# The Van Vleck–Weisskopf line shape, its Debye limit and the Gross form

**Premises and conventions.** A dilute gas of $n$ molecules per unit volume at temperature $T$ is driven by a weak magnetic field $B(t)$ along $z$. Molecular translation is left out, and the gas has no electric response. One molecule has the Hamiltonian $H(t)=H_0-\mu B(t)$, where $\mu$ is the $z$ component of its magnetic moment.

- $H_0$ has levels $E_a$ with populations $p_a=e^{-\beta E_a}/Z$, where $\beta=1/k_BT$ and $Z=\sum_a e^{-\beta E_a}$. Write $\omega_{ab}=(E_a-E_b)/\hbar$. The mean moment in zero field vanishes.
- Complex amplitudes vary as $e^{-i\omega t}$. The magnetisation $M=n\,\mathrm{Tr}(\rho\mu)$ defines the susceptibility $\chi=\chi'+i\chi''$ by $\mu_0M=\chi B$. Results are of first order in $B$ and in $\chi$.
- Collisions are instantaneous and occur at random, at a rate $\gamma$ that is the same for all states. Each leaves the molecule in equilibrium with the field of that instant: $\rho_{\rm eq}(t)=e^{-\beta H(t)}/\mathrm{Tr}\,e^{-\beta H(t)}$.
- Ordinary frequencies are $\nu=\omega/2\pi$ and $g=\gamma/2\pi$.

## Problem 1. The state after a collision

Find $\rho_{\rm eq}$ to first order in $B$, in the eigenbasis of $H_0$.

**Solution.** The first-order change of the exponential is

$$\delta e^{-\beta H}=\beta B\int_0^1 e^{-(1-s)\beta H_0}\,\mu\,e^{-s\beta H_0}\,ds .$$

Its trace is proportional to the zero-field mean moment, so $Z$ is unchanged. Take the $ab$ element and integrate:

$$(\rho_{\rm eq})_{ab}=p_a\delta_{ab}+K_{ab}\mu_{ab}B,\qquad K_{ab}=\frac{p_b-p_a}{E_a-E_b}. \tag{1}$$

For $E_a=E_b$ the integrand is constant and $K_{ab}=\beta p_a$. In both cases $K_{ab}=K_{ba}>0$.

## Problem 2. The driven response

Find $\chi(\omega)$. What changes if collisions restore the zero-field populations instead?

**Solution.** In a time $dt$ a fraction $\gamma\,dt$ of the molecules is reset to $\rho_{\rm eq}$, so

$$\dot\rho=-\frac{i}{\hbar}[H,\rho]-\gamma(\rho-\rho_{\rm eq}). \tag{2}$$

Put $\rho_{ab}=p_a\delta_{ab}+\delta\rho_{ab}$. The field term of the commutator contributes $(i/\hbar)(p_b-p_a)\mu_{ab}B=i\omega_{ab}K_{ab}\mu_{ab}B$. By (1), the collisions contribute a second source, $\gamma K_{ab}\mu_{ab}B$. Together,

$$\delta\dot\rho_{ab}=-(\gamma+i\omega_{ab})\,(\delta\rho_{ab}-K_{ab}\mu_{ab}B). \tag{3}$$

Insert the time dependence $e^{-i\omega t}$, solve for $\delta\rho_{ab}$ and form $M=n\sum_{a,b}\delta\rho_{ab}\mu_{ba}$:

$$\chi(\omega)=\mu_0n\sum_{a,b}K_{ab}|\mu_{ab}|^2\,\frac{\gamma+i\omega_{ab}}{\gamma+i(\omega_{ab}-\omega)}. \tag{4}$$

At $\omega=0$ every fraction equals 1, so the static susceptibility has its equilibrium value for any $\gamma$.

If collisions restore the zero-field populations, the second source is absent and the numerator becomes $i\omega_{ab}$. Terms with $\omega_{ab}=0$ then vanish. In this collision model, absorption without a level spacing therefore comes from thermalisation in the instantaneous field.

## Problem 3. The Van Vleck–Weisskopf shape

Find the intensity absorption coefficient $\alpha$ due to a pair of states with $E_a-E_b=h\nu_0>0$.

**Solution.** The wave number is $k=(\omega/c)\sqrt{1+\chi}$. Intensity decays with distance $l$ as $e^{-\alpha l}$, where

$$\alpha=2\,\mathrm{Im}\,k=\frac{2\pi\nu}{c}\chi'' .$$

The fraction in (4) equals $1+i\omega/[\gamma+i(\omega_{ab}-\omega)]$. Its imaginary part is $\omega\gamma/[(\omega-\omega_{ab})^2+\gamma^2]$.

The pair enters the sum twice, with $\omega_{ab}=\pm\omega_0=\pm2\pi\nu_0$ and equal weights. Its share of the static susceptibility is

$$\chi_s=2\mu_0nK_{ab}|\mu_{ab}|^2 .$$

Define the shape function $F=2\nu\chi''/\chi_s$, with $\chi''$ the contribution of the pair. Then

$$\alpha=\frac{\pi\chi_s}{c}F(\nu), \tag{5}$$

and adding the two terms gives the Van Vleck–Weisskopf shape

$$\boxed{F_{\rm VVW}=\nu^2\left[\frac{g}{(\nu-\nu_0)^2+g^2}+\frac{g}{(\nu+\nu_0)^2+g^2}\right]} \tag{6}$$

For $g\ll\nu_0$ and $|\nu-\nu_0|\ll\nu_0$ this reduces to the Lorentzian $\nu_0^2\,g/[(\nu-\nu_0)^2+g^2]$. Hence $g$ is the half width at half maximum of a narrow line.

## Problem 4. The Debye limit and the plateau

Take $\nu_0\to0$ in (6), and find the absorption due to all terms of (4) with $E_a=E_b$. Then take $\nu\to\infty$.

**Solution.** The two terms of (6) become equal:

$$F_{\rm VVW}\to F_{\rm D}=\frac{2\nu^2g}{\nu^2+g^2}. \tag{7}$$

The terms of (4) with $E_a=E_b$, diagonal ones included, add up to the Debye susceptibility

$$\chi=\frac{\chi_{\rm D}}{1-i\nu/g},\qquad \chi_{\rm D}=\mu_0n\beta\sum_{E_a=E_b}p_a|\mu_{ab}|^2 .$$

Its relaxation time is $1/\gamma$. The non-resonant absorption is

$$\alpha_{\rm D}=\frac{\pi\chi_{\rm D}}{c}F_{\rm D}=\alpha_\infty\frac{\nu^2}{\nu^2+g^2},\qquad \alpha_\infty=\frac{2\pi g\chi_{\rm D}}{c}. \tag{8}$$

It rises as $\nu^2$ for $\nu\ll g$, reaches $\alpha_\infty/2$ at $\nu=g$ and tends to the plateau $\alpha_\infty$.

For any $\nu_0$, each term in the bracket of (6) behaves as $g/\nu^2$ at high frequency. Thus $F_{\rm VVW}\to2g$, a constant, under the premise of instantaneous collisions.

## Problem 5. The Gross shape

Rewrite (3) for one pair as an oscillator with a coordinate and a velocity. Find the shape when collisions reset the mean velocity to zero but leave the coordinate unchanged.

**Solution.** For a real field put $u=n\,\delta\rho_{ab}\mu_{ba}$ and $M_s=\chi_sB/\mu_0$. Equation (3) reads $\dot u=-(\gamma+i\omega_0)(u-M_s/2)$.

The coordinate is the magnetisation of the pair, $M=2\,\mathrm{Re}\,u$. Its velocity between collisions is $V=2\omega_0\,\mathrm{Im}\,u$. Real and imaginary parts give

$$\dot M=V-\gamma_1(M-M_s),\qquad \dot V=-\omega_0^2(M-M_s)-\gamma_2V,$$

with $\gamma_1=\gamma_2=\gamma$. Now let the two rates be independent, with $g_j=\gamma_j/2\pi$. Eliminating $V$ at frequency $\nu$ gives

$$\frac{\chi}{\chi_s}=\frac{\nu_0^2+g_1(g_2-i\nu)}{\nu_0^2+(g_1-i\nu)(g_2-i\nu)}. \tag{9}$$

The choice $g_1=g_2=g$ returns (6).

Gross's premise, an unchanged coordinate, means $g_1=0$. Free oscillations decay at the rate $(\gamma_1+\gamma_2)/2$, so the same width for a narrow line requires $g_2=2g$. Then $\chi/\chi_s=\nu_0^2/(\nu_0^2-\nu^2-2ig\nu)$, and the shape to be used in (5) is

$$\boxed{F_{\rm G}=\frac{4\nu^2\nu_0^2\,g}{(\nu_0^2-\nu^2)^2+4\nu^2g^2}} \tag{10}$$

## Problem 6. Comparison of the shapes

Compare (6) and (10) at equal $\chi_s$, $\nu_0$ and $g$. Which rate sets the plateau? Can (10) yield a Debye shape?

**Solution.** Near the centre of a narrow line put $\nu_0^2-\nu^2\simeq2\nu_0(\nu_0-\nu)$. Then (10) becomes the Lorentzian of Problem 3, so the two shapes share their core. Their leading terms elsewhere differ:

| Limit | $F_{\rm VVW}$ | $F_{\rm G}$ |
|---|---|---|
| $\nu\to0$ | $2g\nu^2/(\nu_0^2+g^2)$ | $4g\nu^2/\nu_0^2$ |
| $\nu\to\infty$ | $2g$ | $4g\nu_0^2/\nu^2$ |
| $\nu_0\to0$ at fixed $\nu>0$ | $2\nu^2g/(\nu^2+g^2)$ | $0$ |

At low frequency $F_{\rm G}/F_{\rm VVW}\to2(1+g^2/\nu_0^2)$, which tends to 2 for a narrow line.

At high frequency (9) gives $\chi/\chi_s=ig_1/\nu+O(\nu^{-2})$, so $F\to2g_1$. The plateau is set by the rate at which collisions change the magnetisation itself. Gross's premise makes this rate zero, and the absorption falls as $\nu^{-2}$.

At fixed $g$ the Gross form has no non-resonant absorption. It yields a Debye shape in the overdamped limit, $g\to\infty$ with $g_{\rm D}=\nu_0^2/2g$ fixed. Dividing the numerator and denominator of (10) by $4g^2$ gives

$$F_{\rm G}\to\frac{2\nu^2g_{\rm D}}{\nu^2+g_{\rm D}^2}.$$

At given $\nu_0$ this width is inversely proportional to the collision rate, whereas the width in (7) is proportional to it.

## Problem 7. A spin model of O₂

Model an O₂ molecule by assuming a spin $S=1$ with magnetic moment $-\mu_s\mathbf S$, coupled to a rotation axis $\mathbf e$ by

$$H_0=h\nu_0\,(1-S_e^2),\qquad S_e=\mathbf S\cdot\mathbf e .$$

Spin is measured in units of $\hbar$. The axes are distributed isotropically, and (2) is assumed to hold for each orientation. Split the static susceptibility into non-resonant and resonant parts.

**Solution.** Label the states by the eigenvalue $m$ of $S_e$. The states $m=\pm1$ have energy zero, and $m=0$ has energy $h\nu_0$. With $x=\beta h\nu_0$,

$$p_{\pm1}=p=\frac{1}{2+e^{-x}},\qquad p_0=p\,e^{-x}.$$

If $\mathbf e$ makes an angle $\theta$ with the field, then $\mu=-\mu_s(S_e\cos\theta+S_\perp\sin\theta)$, where $S_\perp$ is a spin component normal to $\mathbf e$. The non-zero elements have

$$|\mu_{\pm1,\pm1}|^2=\mu_s^2\cos^2\theta,\qquad |\mu_{0,\pm1}|^2=|\mu_{\pm1,0}|^2=\tfrac12\mu_s^2\sin^2\theta .$$

Each averages to $\mu_s^2/3$ over the sphere. The two diagonal elements give $\chi_{\rm D}$. The two pairs $(0,\pm1)$ have $K=\beta p(1-e^{-x})/x$, and their values of $\chi_s$ add up to the resonant part $\chi_{\rm R}$. With $C=\mu_0n\beta\mu_s^2$,

$$\chi_{\rm D}=\frac23Cp,\qquad \chi_{\rm R}=\frac43Cp\,\frac{1-e^{-x}}{x}. \tag{11}$$

For $x\to0$ these tend to $2C/9$ and $4C/9$. Their sum is the Curie value $CS(S+1)/3$, and one third of it is non-resonant.

## Problem 8. Non-resonant absorption of the O₂ model below 10 GHz

A process gas of the model molecules is ideal, at $T$ = 300 K and pressure $P$ = 100 kPa. Assume $\mu_s$ = 2 $\mu_B$, $\nu_0$ = 60 GHz and $g=bP$ with $b$ = 5 kHz/Pa; all results belong to this model. Find the non-resonant absorption and the wing of the resonance in both shapes. How does the non-resonant part depend on pressure?

**Solution.** The density is $n=P/k_BT$ = 2.41 × 10²⁵ m⁻³. Further, $g$ = 0.500 GHz and $x$ = 0.00960. Equation (11) gives $\chi_{\rm D}$ = 5.62 × 10⁻⁷ and $\chi_{\rm R}$ = 1.12 × 10⁻⁶. By (8) the plateau is $\alpha_\infty$ = 0.00589 km⁻¹.

The total absorption is $\alpha_{\rm D}+\alpha_{\rm R}$, where $\alpha_{\rm R}=\pi\chi_{\rm R}F/c$ with $F$ from (6) or (10):

| $\nu$ (GHz) | $\alpha_{\rm D}$ (km⁻¹) | $\alpha_{\rm R}$, Van Vleck–Weisskopf (km⁻¹) | $\alpha_{\rm R}$, Gross (km⁻¹) |
|---|---|---|---|
| 0.1 | 2.26 × 10⁻⁴ | 3.25 × 10⁻⁸ | 6.51 × 10⁻⁸ |
| 0.5 | 0.00294 | 8.14 × 10⁻⁷ | 1.63 × 10⁻⁶ |
| 1 | 0.00471 | 3.26 × 10⁻⁶ | 6.51 × 10⁻⁶ |
| 3 | 0.00573 | 2.95 × 10⁻⁵ | 5.89 × 10⁻⁵ |
| 10 | 0.00587 | 3.54 × 10⁻⁴ | 6.89 × 10⁻⁴ |

The non-resonant term exceeds either wing at every tabulated frequency. At 10 GHz the wing adds 6.0 % to it in the Van Vleck–Weisskopf shape and 12 % in the Gross shape.

The frequency $\nu$ runs in the figure from the lowest tabulated value up into the wing of the resonance at $\nu_0$ = 60 GHz, with $\alpha_{\rm D}$ and both forms of $\alpha_{\rm R}$ plotted at $T$ = 300 K and $P$ = 100 kPa. The non-resonant term bends over near $\nu=g$ = 0.500 GHz towards the plateau $\alpha_\infty$, while the wings rise as $\nu^2$ for $\nu\ll\nu_0$, where the Gross wing is twice the Van Vleck–Weisskopf one. Both wings overtake $\alpha_{\rm D}$ only beyond the tabulated range, somewhat below $\nu_0/2$.

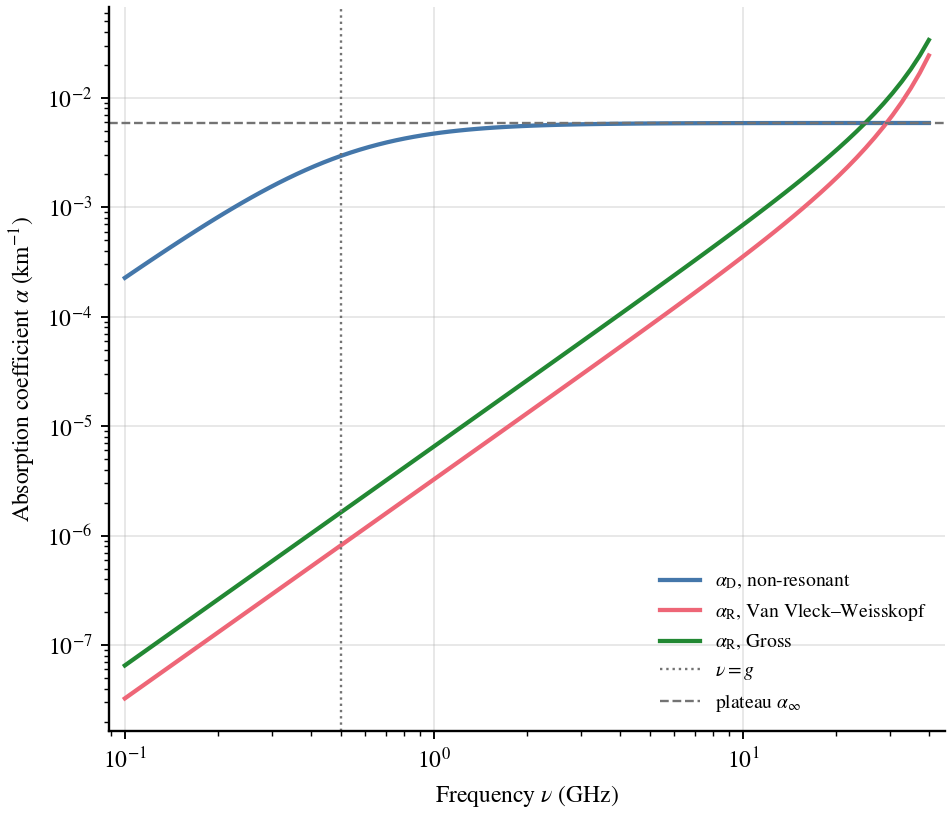

Applying the Gross form at fixed $g$ to the zero-frequency terms as well would remove $\alpha_{\rm D}$. The absorption at 1 GHz would then be lower than the Van Vleck–Weisskopf total by a factor of 720.

At fixed temperature both $\chi_{\rm D}$ and $g$ are proportional to $P$, so (8) gives

$$\alpha_{\rm D}\propto\frac{P^2\nu^2}{\nu^2+b^2P^2}.$$

The non-resonant absorption grows as $P^2$ on the plateau, $\nu\gg bP$, and becomes independent of pressure for $\nu\ll bP$. Halving the pressure multiplies it by 0.250 at 10 GHz and by 0.897 at 0.1 GHz.